\section*{Detailed balance from cycles: the Kolmogorov criterion and a Coulomb-coupled double dot}

\subsection*{Premises and notation}

A system jumps at random among a finite number $V$ of states. The rate $k_{ij}\ge 0$ is the probability per unit time of a jump from state $i$ to state $j\ne i$, so the first index names the starting state. The rates depend neither on time nor on earlier jumps. The probabilities $p_i$ then obey the master equation
\begin{equation}
\frac{dp_i}{dt}=-\sum_{j\ne i}J_{ij},\qquad J_{ij}=p_ik_{ij}-p_jk_{ji},
\label{eq:master}
\end{equation}
where $J_{ij}=-J_{ji}$ is the net probability current from $i$ to $j$.

Two further premises hold throughout. First, every jump can be undone: $k_{ij}>0$ if and only if $k_{ji}>0$. Such a pair of states is called an edge, and $E$ is the number of edges. Second, the process is irreducible: each state can be reached from each other state along edges. By the Perron--Frobenius theorem, Eq.~\eqref{eq:master} then has a unique normalised stationary solution $\pi_i$, and all $\pi_i$ are positive. From here on, $J_{ij}$ denotes the currents in this stationary state.

Stationarity means that the currents out of each state add up to zero. \emph{Detailed balance} means that each current vanishes separately:
\begin{equation}
\pi_ik_{ij}=\pi_jk_{ji}\quad\text{on every edge.}
\label{eq:db}
\end{equation}

A \emph{cycle} $C$ is a closed path $i_1\to i_2\to\dots\to i_n\to i_1$ along edges through $n\ge3$ distinct states. Let $P_+$ be the product of the rates in the direction of travel and $P_-$ the product of the reverse rates. The \emph{affinity} of the cycle is
\begin{equation}
A(C)=\ln\frac{P_+}{P_-}=\sum_{(i\to j)\in C}a_{ij},\qquad a_{ij}=\ln\frac{k_{ij}}{k_{ji}}=-a_{ji}.
\label{eq:aff}
\end{equation}
It is a pure number, and it changes sign when the direction of travel is reversed.

\subsection*{Problem 1. A necessary condition}

(a) Show that detailed balance implies $P_+=P_-$ for every cycle. (b) Three states form a ring with rate $2k$ for each jump along $1\to2\to3\to1$ and rate $k$ for each reverse jump. Find the stationary state and decide whether it obeys detailed balance.

\paragraph{Solution.}
(a) The logarithm of Eq.~\eqref{eq:db} reads
\begin{equation}
a_{ij}=\ln\pi_j-\ln\pi_i .
\end{equation}
A cycle enters each of its states once and leaves it once. In the sum \eqref{eq:aff}, each $\ln\pi_i$ therefore appears once with each sign. Hence $A(C)=0$, which is $P_+=P_-$.

(b) Rotating the labels leaves the rates unchanged. Since the stationary state is unique, it is unchanged too, so $\pi_i=1/3$. Each edge carries the current $2k/3-k/3=k/3$. The probabilities are constant in time, yet detailed balance fails. In agreement with (a), the affinity $\ln(8k^3/k^3)=3\ln2$ is not zero.

\subsection*{Problem 2. The fundamental cycles}

Construct $E-V+1$ cycles whose affinities determine the affinity of every cycle of the network.

\paragraph{Solution.}
Start at state 1 and repeatedly add an edge that leads from a state already reached to a new one. Irreducibility lets this continue until all states are reached. The selected edges form a \emph{spanning tree}: there are $V-1$ of them, and they connect any two states by a unique path that repeats no state. The remaining $E-V+1$ edges are called \emph{chords}.

Give each chord $c$ a direction $i\to j$. Its \emph{fundamental cycle} consists of the chord followed by the tree path from $j$ back to $i$. Call the affinity of this cycle $A_c$.

Next assign a number $\phi_i$ to each state. Set $\phi_1=0$, and let $\phi_i$ be the sum of the $a$ values along the tree path from 1 to $i$. On every tree edge this gives $a_{ij}=\phi_j-\phi_i$. For an arbitrary edge, define a remainder $r_{ij}=-r_{ji}$ by
\begin{equation}
a_{ij}=\phi_j-\phi_i+r_{ij}.
\label{eq:split}
\end{equation}
The remainder is zero on the tree. For a chord $i\to j$, the tree path from $j$ back to $i$ contributes $\phi_i-\phi_j$ to the affinity of the fundamental cycle, so
\begin{equation}
A_c=a_{ij}+\phi_i-\phi_j=r_{ij}.
\label{eq:chord}
\end{equation}
Now sum Eq.~\eqref{eq:split} around any cycle $C$. The $\phi$ terms cancel and the remainders are left:
\begin{equation}
A(C)=\sum_c s_c(C)\,A_c .
\label{eq:basis}
\end{equation}
Here $s_c(C)$ is $+1$ if $C$ runs through chord $c$ in its chosen direction, $-1$ if it runs through it in the opposite direction, and $0$ if it does not use that chord.

\subsection*{Problem 3. The criterion}

(a) Show that detailed balance holds if all $A_c$ vanish, and find the stationary state in that case. Can one of these tests be dropped?

(b) Four states form the ring $1\to2\to3\to4\to1$, with an additional edge between 2 and 4. In a common unit the rates are $k_{12}=2$, $k_{21}=1$, $k_{23}=3$, $k_{32}=1$, $k_{24}=1$, $k_{42}=2$, $k_{34}=1$ and $k_{41}=3$. Choose $k_{43}$ and $k_{14}$ so that detailed balance holds.

\paragraph{Solution.}
(a) If all $A_c$ vanish, Eqs.~\eqref{eq:split} and \eqref{eq:chord} give $k_{ij}/k_{ji}=e^{\phi_j-\phi_i}$ on every edge. The distribution
\begin{equation}
\pi_i=\frac{e^{\phi_i}}{\sum_j e^{\phi_j}}
\label{eq:pi}
\end{equation}
then satisfies Eq.~\eqref{eq:db}. All its currents are zero, so it is stationary, and by uniqueness it is the stationary state.

Together with Problem 1 this proves the \textbf{Kolmogorov cycle criterion}. For a finite, irreducible jump process with constant rates in which every jump can be undone, the following statements are equivalent:
\begin{enumerate}
\item The stationary state obeys detailed balance.
\item Around every cycle, the product of the forward rates equals the product of the backward rates.
\item The two products are equal around the $E-V+1$ fundamental cycles of one spanning tree.
\end{enumerate}
Problem 1 leads from the first statement to the second, the third is a special case of the second, and Eq.~\eqref{eq:pi} leads from the third back to the first. The test uses the rates alone and needs no solution of the master equation. A network without cycles has $E=V-1$ and obeys detailed balance for any positive rates on its edges.

For general rates no test can be dropped. Each chord belongs to its own fundamental cycle and to no other. Changing one rate on that chord can therefore spoil its test while all other tests remain satisfied.

(b) With $V=4$ and $E=5$ there are two fundamental cycles. Take as the tree the three edges that meet at state 2. The chords $4\to1$ and $3\to4$ define the cycles
\begin{equation}
C_{\mathrm I}:\ 1\to2\to4\to1,\qquad C_{\mathrm{II}}:\ 2\to3\to4\to2 .
\label{eq:two}
\end{equation}
Their conditions are
\begin{equation}
k_{12}k_{24}k_{41}=k_{21}k_{42}k_{14},\qquad k_{23}k_{34}k_{42}=k_{32}k_{43}k_{24},
\end{equation}
which give $k_{14}=3$ and $k_{43}=6$. The outer ring uses both chords in their chosen directions, so its affinity is $A_{\mathrm I}+A_{\mathrm{II}}=0$; both of its rate products equal 18. Multiplying rate ratios along the tree gives the weights $e^{\phi_i}=1,2,6,1$, and thus $\pi=(1,2,6,1)/10$.

\subsection*{Problem 4. The current on a single ring}

A network consists of a single ring of $N\ge3$ states, with indices counted modulo $N$. Write $u_i=k_{i,i+1}$ for the forward rates and $w_i=k_{i+1,i}$ for the backward rates. Find the stationary current and show that it has the sign of the affinity.

\paragraph{Solution.}
Here $E=V=N$, so there is one fundamental cycle, with affinity $A=\ln(\prod_iu_i/\prod_iw_i)$. Each state has two edges, and stationarity makes the current into it equal to the current out of it. All edges therefore carry the same forward current, $J=\pi_iu_i-\pi_{i+1}w_i$. Solve this relation for $\pi_i$:
\begin{equation}
\pi_i=\frac{J}{u_i}+\frac{w_i}{u_i}\,\pi_{i+1}.
\end{equation}
Insert the corresponding expression for $\pi_{i+1}$, then that for $\pi_{i+2}$, and continue. After $N$ steps the last term contains $\pi_i$ again, multiplied by $\prod_l(w_l/u_l)=e^{-A}$. The result is
\begin{equation}
\pi_i=J\tau_i+e^{-A}\pi_i,\qquad
\tau_i=\sum_{m=0}^{N-1}\frac{1}{u_{i+m}}\prod_{l=0}^{m-1}\frac{w_{i+l}}{u_{i+l}},
\label{eq:tau}
\end{equation}
where an empty product equals 1. Summing over $i$ and using $\sum_i\pi_i=1$ gives
\begin{equation}
J=\frac{1-e^{-A}}{\sum_{i=1}^{N}\tau_i}.
\label{eq:ring}
\end{equation}
Each $\tau_i$ is a positive time. Hence $J$ is positive for $A>0$, zero for $A=0$ and negative for $A<0$. The affinity fixes the direction of the current but not its size: multiplying all rates by a common factor leaves $A$ unchanged and multiplies $J$ by that factor.

For the ring of Problem 1, $\tau_i=7/(8k)$ and $1-e^{-A}=7/8$. Equation~\eqref{eq:ring} returns $J=k/3$, as found there.

\subsection*{Problem 5. Entropy production}

With $k_B$ the Boltzmann constant, define the stationary entropy production rate of a network by
\begin{equation}
\sigma=k_B\sum_{\text{edges}}J_{ij}\ln\frac{\pi_ik_{ij}}{\pi_jk_{ji}},
\label{eq:sigma}
\end{equation}
where each edge is counted once, in either direction. Show that $\sigma$ is positive unless detailed balance holds, and express it through the fundamental cycles.

\paragraph{Solution.}
Each term has the form $(x-y)\ln(x/y)$ with $x,y>0$. It is positive for $x\ne y$ and zero for $x=y$. Thus $\sigma\ge0$, with equality if and only if Eq.~\eqref{eq:db} holds.

By Eq.~\eqref{eq:split}, the logarithm equals $r_{ij}+g_j-g_i$, where $g_i=\phi_i-\ln\pi_i$. In the sum of $J_{ij}(g_j-g_i)$ over the edges, each $g_i$ is multiplied by the net current into state $i$, which is zero in the stationary state. The remainders live on the chords, so
\begin{equation}
\sigma=k_B\sum_cJ_cA_c ,
\label{eq:sigmac}
\end{equation}
where $J_c$ is the current through chord $c$ in its chosen direction. For a single ring this is $\sigma=k_BJA$.

\subsection*{Problem 6. A double dot between two temperatures}

Consider a model of two gate-defined semiconductor quantum dots, $L$ and $R$. Each has one nondegenerate level, with occupation $n_\alpha=0$ or $1$ for $\alpha=L,R$. The dots are coupled capacitively, and their energy is
\begin{equation}
H=\epsilon_Ln_L+\epsilon_Rn_R+Un_Ln_R,\qquad U>0 .
\end{equation}
No electron passes between the dots. Dot $\alpha$ exchanges electrons with its own lead, which stays in equilibrium at temperature $T_\alpha$ and chemical potential $\mu_\alpha$. Write $\beta_\alpha=1/(k_BT_\alpha)$ and $\xi_\alpha=\epsilon_\alpha-\mu_\alpha$.

Assume sequential tunnelling, one electron at a time, with a constant $\Gamma_\alpha>0$ for each barrier. When the other dot holds $n$ electrons, an empty dot $\alpha$ fills at the rate $\Gamma_\alpha f_{\alpha n}$ and a full one empties at the rate $\Gamma_\alpha(1-f_{\alpha n})$, where
\begin{equation}
f_{\alpha n}=\frac{1}{e^{\beta_\alpha(\xi_\alpha+nU)}+1}.
\end{equation}
Find the network, its affinity and the condition for detailed balance.

\paragraph{Solution.}
Label the charge states $(n_L,n_R)$ as $1=(0,0)$, $2=(0,1)$, $3=(1,1)$ and $4=(1,0)$. Each jump changes one occupation, so the network is a ring of four states. In the forward direction, $R$ fills, $L$ fills, $R$ empties and $L$ empties. The rates are
\begin{equation}
\begin{aligned}
u_1&=\Gamma_Rf_{R0}, & w_1&=\Gamma_R(1-f_{R0}),\\
u_2&=\Gamma_Lf_{L1}, & w_2&=\Gamma_L(1-f_{L1}),\\
u_3&=\Gamma_R(1-f_{R1}), & w_3&=\Gamma_Rf_{R1},\\
u_4&=\Gamma_L(1-f_{L0}), & w_4&=\Gamma_Lf_{L0}.
\end{aligned}
\label{eq:rates}
\end{equation}
The barrier constants cancel in each ratio $u_i/w_i$. Since $f_{\alpha n}/(1-f_{\alpha n})=e^{-\beta_\alpha(\xi_\alpha+nU)}$, the logarithms of the ratios are
\begin{equation}
\begin{aligned}
a_{12}&=-\beta_R\xi_R, & a_{23}&=-\beta_L(\xi_L+U),\\
a_{34}&=\beta_R(\xi_R+U), & a_{41}&=\beta_L\xi_L .
\end{aligned}
\label{eq:edges}
\end{equation}
The level positions cancel in their sum, which leaves
\begin{equation}
A=U(\beta_R-\beta_L)=\frac{U}{k_B}\left(\frac1{T_R}-\frac1{T_L}\right).
\label{eq:dotaff}
\end{equation}
By the criterion, detailed balance holds if and only if $T_L=T_R$. At unequal temperatures, no setting of the levels, chemical potentials or barrier constants restores it. At a common inverse temperature $\beta$, Eq.~\eqref{eq:pi} gives
\begin{equation}
\pi(n_L,n_R)\propto e^{-\beta(\xi_Ln_L+\xi_Rn_R+Un_Ln_R)},
\end{equation}
and detailed balance holds even for $\mu_L\ne\mu_R$.

\subsection*{Problem 7. Heat flow through the double dot}

(a) Find the heat current between the leads and its direction. (b) Obtain $J$ in closed form for $\xi_L=\xi_R=-U/2$. (c) Evaluate the model for the assumed parameters $U=1$~meV, $\Gamma_L=2$~ns$^{-1}$ and $\Gamma_R=1$~ns$^{-1}$. Take $T_R=2$~K, with $T_L=4$~K or $1$~K, and with both $\xi_\alpha$ equal to $-U/2$ or to zero.

\paragraph{Solution.}
(a) An electron that leaves a lead at energy $\epsilon$ removes the heat $\epsilon-\mu_\alpha$ from it. In one forward round, lead $L$ gives up $\xi_L+U$ in the step $2\to3$ and receives $\xi_L$ in the step $4\to1$. Lead $R$ gives up $\xi_R$ and receives $\xi_R+U$. Each lead gets its electron back, so no net charge is transferred, while the heat $U$ passes from $L$ to $R$. The heat current in that direction is
\begin{equation}
\dot Q=UJ .
\label{eq:heat}
\end{equation}
By Eqs.~\eqref{eq:ring} and \eqref{eq:dotaff}, it has the sign of $T_L-T_R$. Heat thus flows from the hotter lead to the colder one for every level position. Equation~\eqref{eq:sigmac} becomes
\begin{equation}
\sigma=k_BJA=\dot Q\left(\frac1{T_R}-\frac1{T_L}\right),
\end{equation}
which is the rate at which the two leads together gain entropy.

(b) Put $t_\alpha=\tanh(\beta_\alpha U/4)$. At this level position, $f_{\alpha0}=(1+t_\alpha)/2$ and $f_{\alpha1}=(1-t_\alpha)/2$. The rates \eqref{eq:rates} are then unchanged by a shift of two places around the ring, and so is the stationary state. Write $\pi_1=\pi_3=(1-z)/4$ and $\pi_2=\pi_4=(1+z)/4$. The currents on the first two edges are
\begin{equation}
J_{12}=\frac{\Gamma_R}{4}(t_R-z),\qquad J_{23}=\frac{\Gamma_L}{4}(z-t_L).
\end{equation}
Setting them equal gives $z=(\Gamma_Lt_L+\Gamma_Rt_R)/(\Gamma_L+\Gamma_R)$, and therefore
\begin{equation}
J=\frac{\Gamma_L\Gamma_R}{4(\Gamma_L+\Gamma_R)}
\left[\tanh\frac{U}{4k_BT_R}-\tanh\frac{U}{4k_BT_L}\right].
\label{eq:sym}
\end{equation}
The hyperbolic tangent is an increasing function, so this current has the sign of the affinity \eqref{eq:dotaff}.

(c) The table follows from Eqs.~\eqref{eq:tau}, \eqref{eq:ring} and \eqref{eq:heat} with the rates \eqref{eq:rates}. Its rows for $-U/2$ agree with Eq.~\eqref{eq:sym}.
\begin{center}
\begin{tabular}{ccccc}
\hline
$T_L$ (K) & $\xi_L=\xi_R$ & $A$ & $J$ ($\mu$s$^{-1}$) & $\dot Q$ (fW)\\
\hline
$4$ & $-U/2$ & $2.90$ & $45.9$ & $7.36$\\
$4$ & $0$ & $2.90$ & $10.5$ & $1.69$\\
$1$ & $-U/2$ & $-5.80$ & $-16.4$ & $-2.62$\\
$1$ & $0$ & $-5.80$ & $-0.666$ & $-0.107$\\
\hline
\end{tabular}
\end{center}
Raising both levels from $\xi_\alpha=-U/2$ to zero reduces the magnitude of the model's current and leaves its direction unchanged. Reversing the temperature difference reverses the current. For the first row the entropy production rate is $1.84$~fW/K.

How much of the heat current does the affinity decide? The plot shows $\dot Q$ against $T_L$ for both level positions, at fixed $T_R=2$~K, $U=1$~meV, $\Gamma_L=2$~ns$^{-1}$ and $\Gamma_R=1$~ns$^{-1}$. The two curves share the same affinity at every $T_L$ and change sign together at $T_L=T_R$, where detailed balance holds, but on either side the current is much larger in magnitude for $\xi_\alpha=-U/2$ than for $\xi_\alpha=0$.

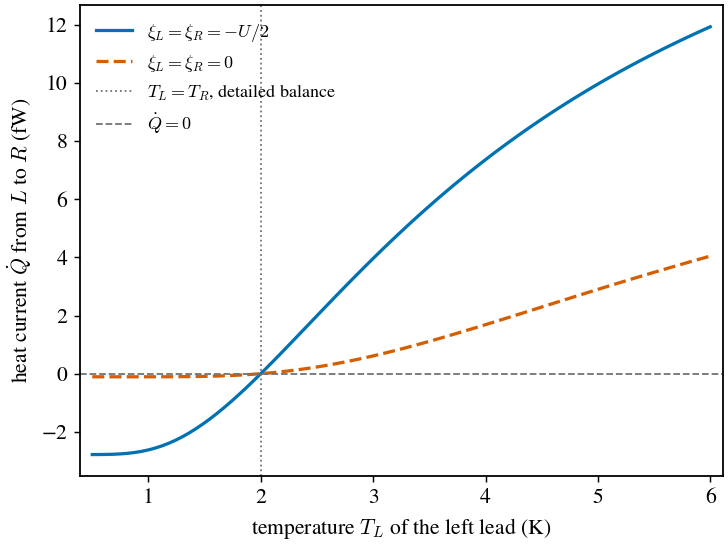

\subsection*{Problem 8. The double dot with a leakage path}

Now let an electron hop between the dots, exchanging energy with a phonon bath at the temperature $T_R$. Assume the rates
\begin{equation}
k_{24}=\frac{\gamma}{1+e^{\beta_R(\epsilon_L-\epsilon_R)}},\qquad
k_{42}=\frac{\gamma}{1+e^{-\beta_R(\epsilon_L-\epsilon_R)}},
\end{equation}
with $\gamma>0$, and write $\delta\mu=\mu_L-\mu_R$. (a) Find the conditions for detailed balance. (b) For equal temperatures, find the direction of the electron flow. Evaluate it for an assumed $\gamma=1$~ns$^{-1}$ at $T_L=T_R=2$~K, $\delta\mu=0.1$~meV and $\xi_L=\xi_R=-U/2$, with $U$ and $\Gamma_\alpha$ as in Problem 7.

\paragraph{Solution.}
(a) The new edge joins states 2 and 4, so the network is that of Problem 3(b), and the two cycles \eqref{eq:two} must be tested. Since $\epsilon_L-\epsilon_R=\xi_L-\xi_R+\delta\mu$, the new edge has $a_{24}=-\beta_R(\xi_L-\xi_R+\delta\mu)$. With Eq.~\eqref{eq:edges},
\begin{equation}
\begin{aligned}
A_{\mathrm I}&=a_{12}+a_{24}+a_{41}=-(\beta_R-\beta_L)\,\xi_L-\beta_R\,\delta\mu,\\
A_{\mathrm{II}}&=a_{23}+a_{34}-a_{24}=(\beta_R-\beta_L)(\xi_L+U)+\beta_R\,\delta\mu .
\end{aligned}
\end{equation}
Their sum is the affinity \eqref{eq:dotaff} of the outer ring, as Eq.~\eqref{eq:basis} requires. If both vanish, their sum forces $T_L=T_R$, and either one then forces $\delta\mu=0$. Conversely, these two equalities make both affinities zero. The leaky double dot obeys detailed balance if and only if its leads have the same temperature and the same chemical potential.

At unequal temperatures a bias can cancel one affinity, but not both. For the temperatures and levels in the first row of the table, $A_{\mathrm I}$ vanishes at $\delta\mu=-\xi_L(1-T_R/T_L)=0.250$~meV, where $A_{\mathrm{II}}=2.90$.

(b) At a common temperature $T$, the affinities are $A_{\mathrm{II}}=-A_{\mathrm I}=\delta\mu/(k_BT)$. The outer ring passes the product test, although detailed balance fails for any $\delta\mu\ne0$. The net rate of electron transfer from $L$ to $R$ is $J_{42}$, and stationarity of state 4 gives $J_{42}=J_{34}-J_{41}$. Equation~\eqref{eq:sigmac} then yields
\begin{equation}
\sigma=k_B\left(J_{41}A_{\mathrm I}+J_{34}A_{\mathrm{II}}\right)=\frac{\delta\mu\,J_{42}}{T}.
\end{equation}
Because $\sigma>0$ when detailed balance fails, $J_{42}$ has the sign of $\delta\mu$: electrons flow towards the lead with the lower chemical potential.

For the stated values, $A_{\mathrm{II}}=0.580$. Setting the time derivatives in Eq.~\eqref{eq:master} to zero for states 2, 3 and 4 and adding the normalisation gives four linear equations, with the solution
\begin{equation}
\pi=(0.0239,\ 0.591,\ 0.0282,\ 0.357).
\end{equation}
The transfer rate is $J_{42}=\pi_4k_{42}-\pi_2k_{24}=16.3$~$\mu$s$^{-1}$. The model therefore carries an electric current of magnitude $2.61$~pA and dissipates the power $T\sigma=0.261$~fW, while the affinity of its outer ring is zero.